How cold does an ammonia cylinder get when growth runs and idle periods alternate?

I am sizing the ammonia supply for a growth tool. The tool takes vapour from a cylinder of liquefied gas at a constant rate during each run, and takes none during the idle period that follows. Evaporation cools the cylinder, and the next run starts before it has warmed up again. I can calculate the cooling after a single run, and I can calculate the steady cooling at the time-averaged flow. Does either give the lowest temperature of the repeating cycle? If not, what does, and how do I check that the pressure stays above what my regulator needs?

Answer

For a cylinder with one temperature and a constant heat capacity, both of your estimates are smaller than the peak cooling of the repeating cycle. The six problems below derive that peak and turn it into limits on flow and idle time.

Problem 1. The heat balance

A rigid cylinder holds a pure liquid and its saturated vapour. Take these premises:

• Wall, liquid and vapour share one temperature T, and some liquid remains throughout.
• The surroundings stay at T_a and supply heat at the rate UA(T_a − T), where UA is a constant thermal conductance.
• The heat capacity C of the closed cylinder with its contents is constant, and so is the molar latent heat L.
• The vapour is an ideal gas, and the molar volume v_l of the liquid is neglected against that of the vapour, v_g.

Vapour is drawn at the constant molar rate ṅ for a time t_on, then not at all for a time t_off. Both times are positive. Define the cooling as θ = T_a − T, positive when the cylinder is colder than its surroundings. Find θ(t) in each phase.

Solution. Suppose that dn moles leave at fixed temperature while dn_e moles evaporate. The total volume is fixed, so v_g(dn_e − dn) = v_l dn_e, or dn_e = dn v_g/(v_g − v_l). With v_l neglected, dn_e = dn, and the withdrawal takes the heat L dn. A temperature change takes the further heat C dT. The surroundings supply both, so during flow

C dT/dt = UA(T_a − T) − Lṅ.   (1)

Introduce the time constant τ and the steady cooling θ∞ under uninterrupted flow:

τ = C/UA,   θ∞ = Lṅ/UA.

Equation (1) becomes τ dθ/dt = θ∞ − θ during flow, and τ dθ/dt = −θ during idle. Count t from the start of each phase, where the cooling is θ_start. The solutions are

flow:  θ(t) = θ∞ − (θ∞ − θ_start) exp(−t/τ),   (2)

idle:  θ(t) = θ_start exp(−t/τ).   (3)

Problem 2. From one run to the next

The cylinder starts at T_a. Find the cooling θ_k at the end of run k, and show that it is the largest cooling of that cycle.

Solution. Write

a = exp(−t_on/τ),   b = exp(−t_off/τ),

both of which lie between 0 and 1. By (2), the first run ends at θ_1 = θ∞(1 − a).

By (3), the idle period after run k reduces θ_k to bθ_k. This is the starting value of the next run, so (2) gives

θ_(k+1) = θ∞(1 − a) + ab θ_k.   (4)

Each run thus adds the same amount to the fraction ab of the previous peak. Repeated substitution gives a geometric sum:

θ_k = θ∞(1 − a)[1 + ab + … + (ab)^(k−1)]
    = θ∞(1 − a)[1 − (ab)^k]/(1 − ab).   (5)

Equations (2) and (3) keep θ in the range 0 ≤ θ < θ∞. In that range θ rises throughout a run and falls throughout an idle period. The coldest moment of each cycle is therefore the end of the run.

Problem 3. The periodic temperature minimum

Find the peak cooling θ_max of the repeating cycle, and show that the cylinder approaches this cycle from any starting temperature allowed by the premises.

Solution. In a repeating cycle successive peaks are equal. Setting θ_(k+1) = θ_k = θ_max in (4) gives θ_max = θ∞(1 − a)/(1 − ab), that is,

θ_max = (Lṅ/UA) · [1 − exp(−t_on/τ)] / [1 − exp(−(t_on + t_off)/τ)].   (6)

The lowest temperature is T_min = T_a − θ_max. The warmest moment is the start of a run, when the cooling is bθ_max.

Subtracting the fixed-point equation from (4) leaves

θ_(k+1) − θ_max = ab(θ_k − θ_max).

Any initial difference shrinks by the factor ab < 1 in each cycle. For a start at T_a, equation (5) reads θ_k = θ_max[1 − (ab)^k], so the peaks rise towards θ_max from below.

Problem 4. The two simpler estimates

Let P = t_on + t_off be the period and D = t_on/P the duty fraction. Compare θ_max with the single-run cooling and with the steady cooling at the averaged flow Dṅ. How does θ_max depend on C?

Solution. The single-run cooling satisfies θ_max = θ_1/(1 − ab), so θ_1 < θ_max.

Next integrate the heat balance over one period of the repeating cycle. The term τ dθ/dt integrates to zero, because θ returns to its starting value. What remains is ∫θ dt = θ∞ t_on, so the mean cooling is

θ_mean = Dθ∞ = L Dṅ/UA.

The averaged flow therefore gives the mean of the cycle. Since θ varies during the cycle, its peak exceeds its mean. Also 1 − a < 1 − ab, and hence

Dθ∞ < θ_max < θ∞.

At fixed UA, the heat capacity enters (6) through τ. With g(z) = z/(exp(z) − 1), differentiation gives

d ln θ_max/d ln τ = g(P/τ) − g(t_on/τ).

The series 1/g(z) = 1 + z/2 + z²/6 + … increases for z > 0, so g decreases. As P > t_on, the derivative is negative: a smaller heat capacity gives a deeper minimum.

For τ → ∞, expanding both exponentials in (6) gives θ_max → Dθ∞. For τ → 0 both exponentials vanish and θ_max → θ∞. The heat capacity thus sets the position of the peak between the two bounds, and it leaves the mean unchanged.

Problem 5. From a pressure requirement to a schedule

The vapour pressure at T_a is p_a, and the regulator needs a cylinder pressure of at least p_req < p_a. For the repeating cycle, find the largest flow at a given timing and the shortest idle time at a given flow.

Solution. Under the premises of Problem 1, the Clausius–Clapeyron equation is d ln p/dT = L/(RT²), with R the gas constant. Integration gives

p(T) = p_a exp[−(L/R)(1/T − 1/T_a)].   (7)

Pressure increases with temperature, so its minimum falls at T_min. Setting p = p_req gives the lowest permitted temperature and the permitted cooling:

1/T_lim = 1/T_a + (R/L) ln(p_a/p_req),   θ_lim = T_a − T_lim.   (8)

The requirement is θ_max ≤ θ_lim. Since (6) is proportional to the flow,

ṅ ≤ (UA θ_lim/L)(1 − ab)/(1 − a).   (9)

For the idle time, put r = θ_lim/θ∞. The requirement becomes (1 − a)/(1 − ab) ≤ r, or b ≤ (r − 1 + a)/(ar). There are three cases.

• If r ≥ 1, even uninterrupted flow meets the requirement.
• If r ≤ 1 − a, the first run already reaches the limit, and no finite idle time suffices for the repeating cycle.
• If 1 − a < r < 1, taking logarithms gives

t_off ≥ τ ln[ar/(r − 1 + a)].   (10)

Problem 6. The ammonia supply

A tool draws ṅ = 0.03 mol/s during growth runs of 60 min, separated by idle periods of 90 min. The surroundings are at 295 K, and the regulator needs 600 kPa. All pressures are absolute.

Represent the ammonia cylinder by a model with these assumed parameters: C = 200 kJ/K, UA = 20 W/K, L = 20 kJ/mol and p_a = 900 kPa. The results below belong to this model.

(a) Starting from T_a, does the supply hold its pressure?
(b) What change of flow or idle time meets the requirement in the repeating cycle?
(c) Let C now fall from its initial value by an assumed c_l = 80 J/(mol K) for each mole withdrawn. Recalculate the first three peaks, and find a flow that meets the requirement however C changes.

Solution of (a). The basic quantities are

τ = 167 min,   θ∞ = 30 K,   a = 0.698,   b = 0.583.

Equation (8) permits a cooling of θ_lim = 13.97 K. With the demanded flow maintained, (5), (6) and (7) give these values at the ends of the runs:

Run 1:  θ = 9.07 K,  p = 695 kPa
Run 2:  θ = 12.76 K,  p = 623 kPa
Run 3:  θ = 14.26 K,  p = 595 kPa
Run 4:  θ = 14.87 K,  p = 584 kPa
Repeating cycle:  θ = 15.28 K,  p = 576 kPa

The repeating cycle swings between T_min = 279.7 K and 286.1 K.

The single-run estimate meets the requirement. So does the averaged-flow estimate, which gives θ_mean = 12.00 K and a pressure of 637 kPa. Nevertheless, the pressure falls below 600 kPa during the third run. By (2), this happens at the time

t = τ ln[(θ∞ − bθ_2)/(θ∞ − θ_lim)] = 57 min

after that run starts.

Solution of (b). With the timing unchanged, (9) limits the flow to 0.0274 mol/s. With the flow unchanged, r = 0.466 lies between 1 − a = 0.302 and 1. Equation (10) then applies and requires an idle time of at least 114.5 min.

Equation (10) marks where the peak cooling (6) falls to θ_lim, as the plot against idle time shows for ṅ = 0.03 mol/s, t_on = 60 min and τ = 167 min. The peak falls from θ∞ towards θ_1 as the idle time grows, and it lies above both simpler estimates at every positive idle time. The averaged-flow estimate would accept an idle time as short as 69 min, and the single-run estimate would accept any.

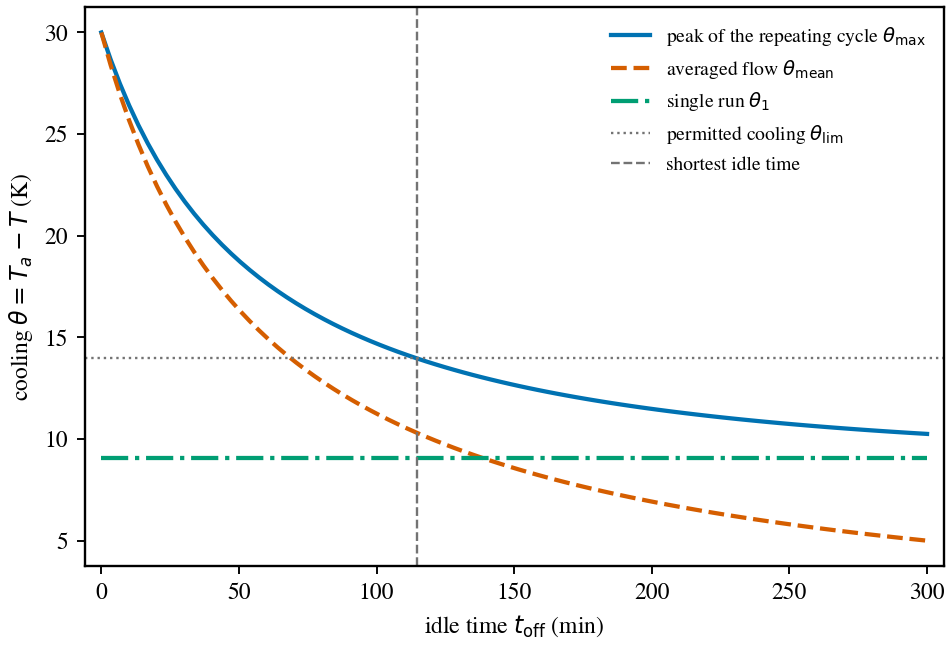

Solution of (c). Equation (1) holds with the instantaneous value of C. During a run dC/dt = −c_l ṅ, so

dθ/dC = −m(θ∞ − θ)/C,   with m = UA/(c_l ṅ).

Separating the variables gives

θ∞ − θ_end = (θ∞ − θ_start)(C_end/C_start)^m.   (11)

During idle C does not change, and (3) applies with the current value of τ. Each run removes 4.3 % of the initial heat capacity. Applying (11) and (3) in turn gives peaks of 9.24 K, 13.16 K and 14.83 K. The third is 4.0 % above its value at constant C, and the limit is again first crossed in the third run.

The limits in (b) belong to the stated C, since by Problem 4 a smaller C raises θ_max. For any positive C(t), however, θ∞ − θ keeps its sign during flow and θ decays during idle, so a cylinder that starts at T_a keeps θ < θ∞. A flow of at most

UA θ_lim/L = 0.0140 mol/s

therefore holds the model supply above 600 kPa for every sequence of growth and idle periods, as long as liquid remains.